\noindent\textbf{Student.} A coalescence condition is supposed to hold for two electrons in a general potential. How can a function that solves a harmonic trap at one special frequency test such a statement?

\textbf{Lecturer.} We shall derive the conditions for a general potential, solve the trap by a separate substitution, and compare. First the premises. Two electrons of mass $m^*$ move in three dimensions under a nonrelativistic, spin-independent Hamiltonian, and their Coulomb repulsion is divided by a constant relative permittivity $\kappa$. Lengths and energies are measured in the units
\begin{equation}\label{eq:units}
a^*=\kappa\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e}\,\frac{E_h}{\kappa^2},
\end{equation}
where $a_0$ is the Bohr radius and $E_h$ the hartree, and frequencies in the unit $E^*/\hbar$. For $m^*=m_e$ and $\kappa=1$ these are atomic units. With an external potential $v$,
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+v(\mathbf r_1)+v(\mathbf r_2)+\frac{1}{|\mathbf r_1-\mathbf r_2|}.
\end{equation}
Put $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, with $r=|\mathbf r|$. The chain rule gives $\nabla_{1,2}=\tfrac12\nabla_R\pm\nabla_r$. The cross terms cancel in the sum of the squares, so that $\nabla_1^2+\nabla_2^2=\tfrac12\nabla_R^2+2\nabla_r^2$ and
\begin{equation}\label{eq:split}
\begin{aligned}
H&=-\nabla_r^2+\frac1r+S+W,\qquad S=-\tfrac14\nabla_R^2+2v(\mathbf R),\\
W&=v(\mathbf R+\mathbf r/2)+v(\mathbf R-\mathbf r/2)-2v(\mathbf R).
\end{aligned}
\end{equation}
We take $v$ to be real analytic in the region considered. Since $W$ is even in $\mathbf r$ and vanishes at $\mathbf r=0$, it is $O(r^2)$.

\textbf{Student.} There is no spin in that Hamiltonian. Why should singlets and triplets obey different conditions?

\textbf{Lecturer.} Because the total state is antisymmetric. Exchange leaves $\mathbf R$ unchanged and reverses $\mathbf r$, which multiplies the spherical harmonic $Y_{lm}(\hat{\mathbf r})$ by $(-1)^l$. A singlet has an antisymmetric spin function, so its spatial function $\Psi$ is symmetric and consists of even $l$. A triplet has a symmetric spin function, and its $\Psi$ consists of odd $l$. Spin enters by selecting $l$.

\textbf{Student.} And now you will expand in powers of $r$, at the very point where the potential is infinite.

\textbf{Lecturer.} The form of the expansion is a premise. For small $r$, and for $\mathbf R$ in an open region, we suppose that the eigenfunction can be written
\begin{equation}\label{eq:form}
\Psi=A(\mathbf R,\mathbf r)+r\,B(\mathbf R,\mathbf r),
\end{equation}
with $A$ and $B$ real analytic in the Cartesian components. The factor $r$ makes room for a cusp. A homogeneous polynomial of degree $n$ in $\mathbf r$ contains no spherical harmonic with $l>n$, so the projection of $\Psi$ on $Y_{lm}$ starts no earlier than $r^l$:
\begin{equation}\label{eq:series}
\int Y_{lm}^*\,\Psi\,d\Omega=r^l\sum_{k\ge0}c_k(\mathbf R)\,r^k .
\end{equation}
As a further premise, let $l$ be the lowest partial wave present in that region. Terms of $\Psi$ of degree below $l$ would consist of lower waves, so they vanish, and $\Psi=O(r^l)$. Consequently $W\Psi=O(r^{l+2})$.

The Laplacian acts on each term of the series as
\begin{equation}
\begin{aligned}
\nabla_r^2\,r^{l+k}Y_{lm}&=\bigl[(l+k)(l+k+1)-l(l+1)\bigr]r^{l+k-2}Y_{lm}\\
&=k(k+2l+1)\,r^{l+k-2}Y_{lm}.
\end{aligned}
\end{equation}
The operator $S$ acts on $\mathbf R$ and therefore commutes with the projection. Project $(H-E)\Psi=0$ on $Y_{lm}$ and collect the powers $r^{l-1}$, $r^l$ and $r^{l+1}$, none of which $W\Psi$ reaches:
\begin{align}
2(l+1)\,c_1&=c_0,\label{eq:o1}\\
2(2l+3)\,c_2&=c_1+(S-E)\,c_0,\label{eq:o2}\\
6(l+2)\,c_3&=c_2+(S-E)\,c_1.\label{eq:o3}
\end{align}
Equation \eqref{eq:o1} is the first-order coalescence condition,
\begin{equation}\label{eq:first}
c_1=\gamma\,c_0,\qquad \gamma=\frac{1}{2(l+1)}.
\end{equation}
The slope $\gamma$ is $1/2$ for a singlet with $l=0$ and $1/4$ for a triplet with $l=1$.

\textbf{Student.} I accept that one. But the other two contain the energy and the external potential. They are the Schr\"odinger equation again, with nothing gained.

\textbf{Lecturer.} They contain both through a single combination, which we can eliminate. Equation \eqref{eq:first} holds at every $\mathbf R$ of the region with the same constant $\gamma$, so $(S-E)c_1=\gamma(S-E)c_0$. By \eqref{eq:o2}, $(S-E)c_0=2(2l+3)c_2-\gamma c_0$. Insert this in \eqref{eq:o3}:
\begin{equation}
6(l+2)\,c_3=\bigl[1+2\gamma(2l+3)\bigr]c_2-\gamma^2c_0 .
\end{equation}
Writing $1=2\gamma(l+1)$ in the bracket, and $b_k=c_k/c_0$ where $c_0\neq0$, we obtain the third-order condition
\begin{equation}\label{eq:third}
6(l+2)\,b_3=2\gamma(3l+4)\,b_2-\gamma^2 .
\end{equation}
Neither $v$ nor $E$ appears in it.

\textbf{Student.} Did you need $l$ to be the lowest wave?

\textbf{Lecturer.} It is what kept $W$ out. A wave $l-2$ would start at $r^{l-2}$, and an anisotropic quadratic term of $W$ could carry it into the channel $l$ at order $r^l$, adding a source to \eqref{eq:o2}. For $l=0$ no lower wave exists, and for a triplet with $l=1$ antisymmetry excludes it.

\textbf{Student.} Now the trap. The repulsion couples the electrons, so why should anything be soluble?

\textbf{Lecturer.} For Hooke's atom, $v(\mathbf x)=\tfrac12\omega^2|\mathbf x|^2$, equation \eqref{eq:split} gives $S=-\tfrac14\nabla_R^2+\omega^2R^2$ and $W=\tfrac14\omega^2r^2$. Here $W$ does not depend on $\mathbf R$, and the problem separates. The operator $S$ is an oscillator of mass $2$ and frequency $\omega$. From $\nabla_R^2e^{-\omega R^2}=(4\omega^2R^2-6\omega)e^{-\omega R^2}$ we see that its nodeless ground state $e^{-\omega R^2}$ has the energy $3\omega/2$. We keep the centre of mass in that state and write
\begin{equation}\label{eq:product}
\Psi=e^{-\omega R^2}\,r^lf(r)\,Y_{lm}(\hat{\mathbf r}),\qquad E=\tfrac32\omega+\varepsilon ,
\end{equation}
with $f(0)=1$, so that the $b_k$ are the Taylor coefficients of $f$. The relative Hamiltonian $-\nabla_r^2+\tfrac14\omega^2r^2+1/r$ has the eigenvalue $\varepsilon$. The derivatives of $r^l$ cancel the centrifugal term and leave
\begin{equation}\label{eq:radial}
-f''-\frac{2(l+1)}{r}f'+\Bigl(\frac{\omega^2r^2}{4}+\frac1r\Bigr)f=\varepsilon f .
\end{equation}
Now set $f=P(r)\,e^{-\omega r^2/4}$. Its derivatives are
\begin{equation}
\begin{aligned}
f'&=\bigl(P'-\tfrac12\omega rP\bigr)e^{-\omega r^2/4},\\
f''&=\bigl(P''-\omega rP'-\tfrac12\omega P+\tfrac14\omega^2r^2P\bigr)e^{-\omega r^2/4}.
\end{aligned}
\end{equation}
The terms in $\omega^2r^2$ cancel in \eqref{eq:radial}, the constants add up to $\omega(l+\tfrac32)$, and we are left with
\begin{equation}\label{eq:P}
P''+\Bigl(\frac{2(l+1)}{r}-\omega r\Bigr)P'+\Bigl(\delta-\frac1r\Bigr)P=0,\qquad
\delta=\varepsilon-\omega\bigl(l+\tfrac32\bigr).
\end{equation}
Without the repulsion, $P=1$ and $\delta=0$ would give the lowest state of the channel, so $\delta$ measures the shift from that level.

\textbf{Student.} If you now insert a function with the slope $\gamma$ built in, you will have assumed what you want to test.

\textbf{Lecturer.} Then leave the slope open. With $P=1+sr$, the left side of \eqref{eq:P} becomes
\begin{equation}\label{eq:linear}
\frac{2(l+1)s-1}{r}+(\delta-s)+s(\delta-\omega)\,r .
\end{equation}
The three powers of $r$ are linearly independent, so this vanishes for all $r$ if and only if each coefficient vanishes. The first gives $s=\gamma$. The second gives $\delta=\gamma$. Since $s\neq0$, the third gives $\delta=\omega$. Thus a linear $P$ solves the equation if and only if $\omega=\gamma$, and the relative function and the energies are
\begin{equation}\label{eq:closed}
\begin{gathered}
\phi=r^l\Bigl(1+\frac{r}{2(l+1)}\Bigr)e^{-\omega r^2/4}\,Y_{lm},\qquad \omega=\frac{1}{2(l+1)},\\
\varepsilon=\omega\bigl(l+\tfrac52\bigr),\qquad E=\omega(l+4).
\end{gathered}
\end{equation}

\textbf{Student.} An eigenvalue problem should fix the energy. Yours has fixed the frequency, which belongs to the Hamiltonian.

\textbf{Lecturer.} We demanded more than an eigenfunction: we demanded a linear $P$. That imposes three equations on the two unknowns $s$ and $\delta$, and the surplus equation selects the trap. Each $l$ therefore has its own frequency. At that frequency $\delta=\omega$, so the repulsion raises the level by one trap quantum.

\textbf{Student.} You solved the equation for $r>0$. Could a delta function be hiding at the origin? And which state of the trap is this?

\textbf{Lecturer.} The product $r^lY_{lm}$ is a polynomial in the components of $\mathbf r$, so $\phi$ is continuous and has a bounded gradient near the origin. The flux of that gradient through a shrinking sphere tends to zero, and the Laplacian contains no delta function. The Gaussian makes $\phi$ square integrable. The full solution also has the form \eqref{eq:form}, with $A=r^lY_{lm}\,e^{-\omega R^2-\omega r^2/4}$ and $B=\gamma A$, and it contains a single partial wave. Both premises on $\Psi$ are met.

As for the state, $1+\gamma r$ has no zero for $r>0$, so by Sturm's oscillation theorem it is the lowest of its channel. For $l=1$ we can say more. The other odd channels have a larger centrifugal potential $l(l+1)/r^2$, so by the variational principle they lie higher, and exciting the centre of mass adds multiples of $\omega$. At $\omega=1/4$ the solution with $l=1$ therefore belongs to the lowest triplet level.

\textbf{Student.} Then carry out the test.

\textbf{Lecturer.} With $\omega=\gamma$, expand the Gaussian:
\begin{equation}
f=(1+\gamma r)\,e^{-\gamma r^2/4}=1+\gamma r-\frac{\gamma}{4}r^2-\frac{\gamma^2}{4}r^3+O(r^4).
\end{equation}
The coefficient $b_1=\gamma$ agrees with \eqref{eq:first}. For the product \eqref{eq:product}, $(S-E)c_0=-\varepsilon c_0$, so \eqref{eq:o2} requires $2(2l+3)b_2=\gamma-\varepsilon$, and both sides equal $-\gamma(l+\tfrac32)$. Finally, the right side of \eqref{eq:third} is
\begin{equation}
-\frac{\gamma^2}{2}(3l+4)-\gamma^2=-\frac32(l+2)\gamma^2=6(l+2)\Bigl(-\frac{\gamma^2}{4}\Bigr),
\end{equation}
which is its left side, for every $l$.

\textbf{Student.} The first check repeats the balance of the $1/r$ terms that produced \eqref{eq:first}. The last one is new, I grant, because you did not use the elimination to construct the solution. But \eqref{eq:third} is a straight line in the plane of $b_2$ and $b_3$, and you have checked one point. A wrong line could pass through it.

\textbf{Lecturer.} So we need a second point with the same $l$. Take $P=1+sr+tr^2$ with $t\neq0$. The left side of \eqref{eq:P} is now
\begin{equation}
\begin{aligned}
&\frac{2(l+1)s-1}{r}+\bigl[2(2l+3)t+\delta-s\bigr]\\
&\qquad+\bigl[s(\delta-\omega)-t\bigr]r+t(\delta-2\omega)\,r^2 .
\end{aligned}
\end{equation}
The first coefficient gives $s=\gamma$, the last $\delta=2\omega$, and the third then $t=\gamma\omega$. The second becomes $2(2l+3)\gamma\omega+2\omega=\gamma$. Dividing by $\gamma$ turns it into $(8l+10)\,\omega=1$. Mark this solution with a tilde and multiply by the expanded Gaussian:
\begin{equation}
\tilde\omega=\frac{1}{8l+10},\qquad
\tilde b_2=\tilde\omega\bigl(\gamma-\tfrac14\bigr),\qquad
\tilde b_3=-\tfrac14\gamma\tilde\omega .
\end{equation}
In the right side of \eqref{eq:third} write $\gamma^2=\gamma^2\tilde\omega(8l+10)$. It becomes
\begin{equation}
\gamma\tilde\omega\Bigl[-2(l+1)\gamma-\frac{3l+4}{2}\Bigr]=-\frac32(l+2)\gamma\tilde\omega=6(l+2)\,\tilde b_3 ,
\end{equation}
so the second solution lies on the line too. The two points are distinct, since
\begin{equation}
\tilde b_2-b_2=\frac{3(l+2)}{8(l+1)(4l+5)}>0 .
\end{equation}
Two distinct points determine a line, so the two solutions confirm both its slope and its intercept. They also prove that no condition can fix $b_2$ in terms of $l$ alone, for they share $l$ and differ in $b_2$.

\textbf{Student.} A triplet vanishes when the electrons meet. Where does its cusp show up in the probability?

\textbf{Lecturer.} In a higher derivative. Integrate $|\Psi|^2$ over $\mathbf R$ and over the directions of $\mathbf r$. For the solution \eqref{eq:closed} this gives the pair density
\begin{equation}
I(r)=C\,r^{2l}(1+\gamma r)^2e^{-\omega r^2/2}=C\,r^{2l}\Bigl[1+\frac{r}{l+1}+O(r^2)\Bigr],
\end{equation}
with a constant $C$. For $l=0$ we read off $I'(0)=I(0)$. For $l=1$ both $I(0)$ and $I'(0)$ vanish, while $I''(0)=2C$ and $I'''(0)=3C$. The triplet cusp is the relation $I'''(0)=\tfrac32I''(0)$.

\textbf{Student.} Suppose my trial function violates these conditions. What goes wrong?

\textbf{Lecturer.} Let it have the form \eqref{eq:product}, with any power series $f=1+b_1r+b_2r^2+b_3r^3+\dots$, and define its local energy $\varepsilon_L(r)$ as the left side of \eqref{eq:radial} divided by $f$. For an eigenfunction this is a constant. The left side expands as
\begin{equation}
\frac{D_1}{r}+\bigl[b_1-2(2l+3)b_2\bigr]+\bigl[b_2-6(l+2)b_3\bigr]r+O(r^2),
\end{equation}
where $D_1=1-2(l+1)b_1$. A wrong slope thus gives the local energy a pole $D_1/r$. If the slope is right, $D_1=0$, and multiplication by $1/f=1-\gamma r+O(r^2)$ yields
\begin{equation}\label{eq:D3}
\begin{aligned}
\varepsilon_L&=\gamma-2(2l+3)b_2+D_3\,r+O(r^2),\\
D_3&=2\gamma(3l+4)b_2-\gamma^2-6(l+2)b_3 .
\end{aligned}
\end{equation}
The first-order condition removes the pole of the local energy, and the third-order condition removes its linear term.

\textbf{Student.} But I can compute a variational energy. If that is close to $\varepsilon$, surely the slope is close to $\gamma$.

\textbf{Lecturer.} The closed solution lets us disprove that. Introduce the weight $w=r^{2l+2}e^{-\omega r^2/2}$. Its logarithmic derivative is the factor of $P'$ in \eqref{eq:P}, so that equation reads $(wP')'=w\,(1/r-\delta)P$. Take a real trial function $P$, smooth for $r\ge0$, which together with its derivatives grows at most exponentially. The boundary terms then vanish on integration by parts, and the expectation value of the relative Hamiltonian is
\begin{equation}\label{eq:functional}
\varepsilon[P]=\omega\bigl(l+\tfrac32\bigr)+\frac{\int_0^\infty w\,(P'^2+P^2/r)\,dr}{\int_0^\infty wP^2\,dr}.
\end{equation}
At $\omega=\gamma$ write $P=P_0\,q$ with $P_0=1+\gamma r$, which is allowed because $P_0$ has no zero for $r\ge0$. Then $P'^2=P_0^2q'^2+P_0'\,(P_0q^2)'$. Integrate the last term by parts and use the equation for $P_0$, in which $\delta=\omega$:
\begin{equation}
\int_0^\infty wP_0'\,(P_0q^2)'\,dr=-\int_0^\infty w\Bigl(\frac1r-\omega\Bigr)P^2\,dr .
\end{equation}
The Coulomb term in \eqref{eq:functional} cancels, and the energy error is
\begin{equation}\label{eq:error}
\Delta=\varepsilon[P]-\varepsilon=\frac{\int_0^\infty wP_0^2\,q'^2\,dr}{\int_0^\infty wP^2\,dr}\ge0 .
\end{equation}
Now choose $q=1+\sigma re^{-r/\rho}$, which changes the slope at the origin by any amount $\sigma$ you like. With $r=\rho x$ we have $q'=\sigma(1-x)e^{-x}$, and the numerator is
\begin{equation}
\sigma^2\rho^{2l+3}\int_0^\infty x^{2l+2}(1-x)^2(1+\gamma\rho x)^2\,e^{-2x-\omega\rho^2x^2/2}\,dx .
\end{equation}
As $\rho\to0$ this integral has a finite limit, and the denominator tends to $\int_0^\infty wP_0^2\,dr$. The energy error vanishes as $\rho^{2l+3}$, for the triplet with $l=1$ as $\rho^5$, while the slope stays wrong by $\sigma$.

\textbf{Student.} That function was made for the purpose. Show me numbers for the triplet, with simple trial functions.

\textbf{Lecturer.} Take $l=1$ and $\omega=\gamma=1/4$. Since $r_1^2+r_2^2=2R^2+r^2/2$, the member with $m=0$ is, up to normalisation,
\begin{equation}
\Psi=(z_1-z_2)\Bigl(1+\frac r4\Bigr)e^{-(r_1^2+r_2^2)/8},\qquad \varepsilon=\frac78,\qquad E=\frac54 .
\end{equation}
For a physical scale, consider a model semiconductor quantum dot with one isotropic band, an assumed mass $m^*=0.2\,m_e$ and an assumed permittivity $\kappa=12$. By \eqref{eq:units} this model has $a^*=3.18$~nm and $E^*=37.8$~meV. Its trap quantum is $9.45$~meV and its lowest triplet lies at $47.2$~meV.

We compare $P_0$ with three trial functions: $P=1$, which has no cusp; $P=1+r/2$, which has the singlet slope; and $P=e^{r/4}$, which has the triplet slope. If $P=1+p_1r+p_2r^2+p_3r^3+\dots$, the Gaussian turns these coefficients into $b_1=p_1$, $b_2=p_2-\omega/4$ and $b_3=p_3-\omega p_1/4$. The two residuals are $D_1=1-4b_1$ and, where $D_1=0$, $D_3=\tfrac72b_2-\tfrac1{16}-18b_3$.

For the energies we need the moments
\begin{equation}
M_n=\int_0^\infty r^ne^{-\omega r^2/2}\,dr=\frac12\Bigl(\frac2\omega\Bigr)^{(n+1)/2}\Gamma\Bigl(\frac{n+1}{2}\Bigr),
\end{equation}
in terms of which \eqref{eq:functional} gives
\begin{equation}
\varepsilon[1+sr]=\frac52\omega+\frac{M_3+(2s+s^2)M_4+s^2M_5}{M_4+2sM_5+s^2M_6}.
\end{equation}
For the exponential we evaluate \eqref{eq:functional} by quadrature. The table lists $\varepsilon[P]$ in units of $E^*$ and the error $\Delta$ for the model dot.

\begin{center}
\begin{tabular}{lccccccc}
\hline
$P$ & $b_1$ & $b_2$ & $b_3$ & $D_1$ & $D_3$ & $\varepsilon[P]$ & $\Delta$ (meV)\\
\hline
$1+r/4$ & $1/4$ & $-0.06250$ & $-0.015625$ & $0$ & $0$ & $0.87500$ & $0$\\
$1$ & $0$ & $-0.06250$ & $0$ & $1$ & -- & $0.89096$ & $0.603$\\
$1+r/2$ & $1/2$ & $-0.06250$ & $-0.031250$ & $-1$ & -- & $0.87656$ & $0.059$\\
$e^{r/4}$ & $1/4$ & $-0.03125$ & $-0.013021$ & $0$ & $0.0625$ & $0.89486$ & $0.751$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Of the three trial functions, the one with the singlet slope has the lowest energy. The one with the correct slope has the highest, above even the function with no cusp. Its error is $12.8$ times that of the singlet slope.

\textbf{Lecturer.} Equation \eqref{eq:error} weights $q'^2$ by $wP_0^2$, which is proportional to the distribution of the separation in the closed solution. That weight vanishes as $r^4$ at contact, and its mean lies at
\begin{equation}
\langle r\rangle=\frac{M_5+2\gamma M_6+\gamma^2M_7}{M_4+2\gamma M_5+\gamma^2M_6}=4.71,
\end{equation}
or $15.0$~nm in the model dot. The energy measures the shape of $P$ over that whole distribution, whereas $D_1$ and $D_3$ measure it at contact. For the exponential, $P'=\gamma P$, and the operator in \eqref{eq:P} gives at every $r$
\begin{equation}
\varepsilon_L=\frac52\omega-\gamma^2+\omega\gamma\,r=\frac{9+r}{16},
\end{equation}
whose slope is the $D_3$ of the table. The first-order condition thus rejects $1$ and $1+r/2$, and the third-order condition rejects $e^{r/4}$. The closed solution $1+r/4$ passes both, and its local energy is $7/8$ at every separation.

The two conditions reject the trial functions through their local energies, plotted here against $r$ for $l=1$ and $\omega=1/4$ beside the constant of the closed solution. Towards contact the poles $D_1/r$ send the curve for $P=1$ upward and that for $1+r/2$ downward, while $e^{r/4}$ has no pole but keeps the slope $D_3=0.0625$. Around the mean separation $\langle r\rangle=4.71$, where the weight lies, the curve for $1+r/2$ stays closest to $7/8$ of the three, in keeping with its small energy error despite its wrong cusp.

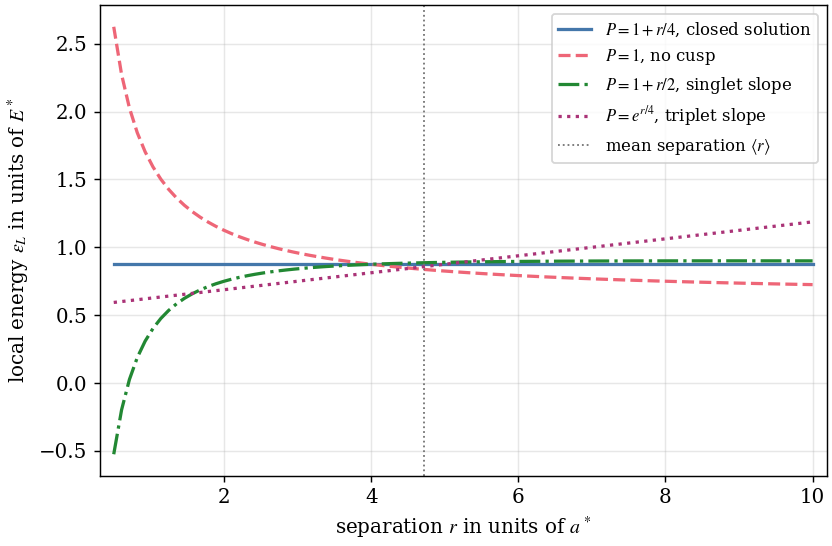

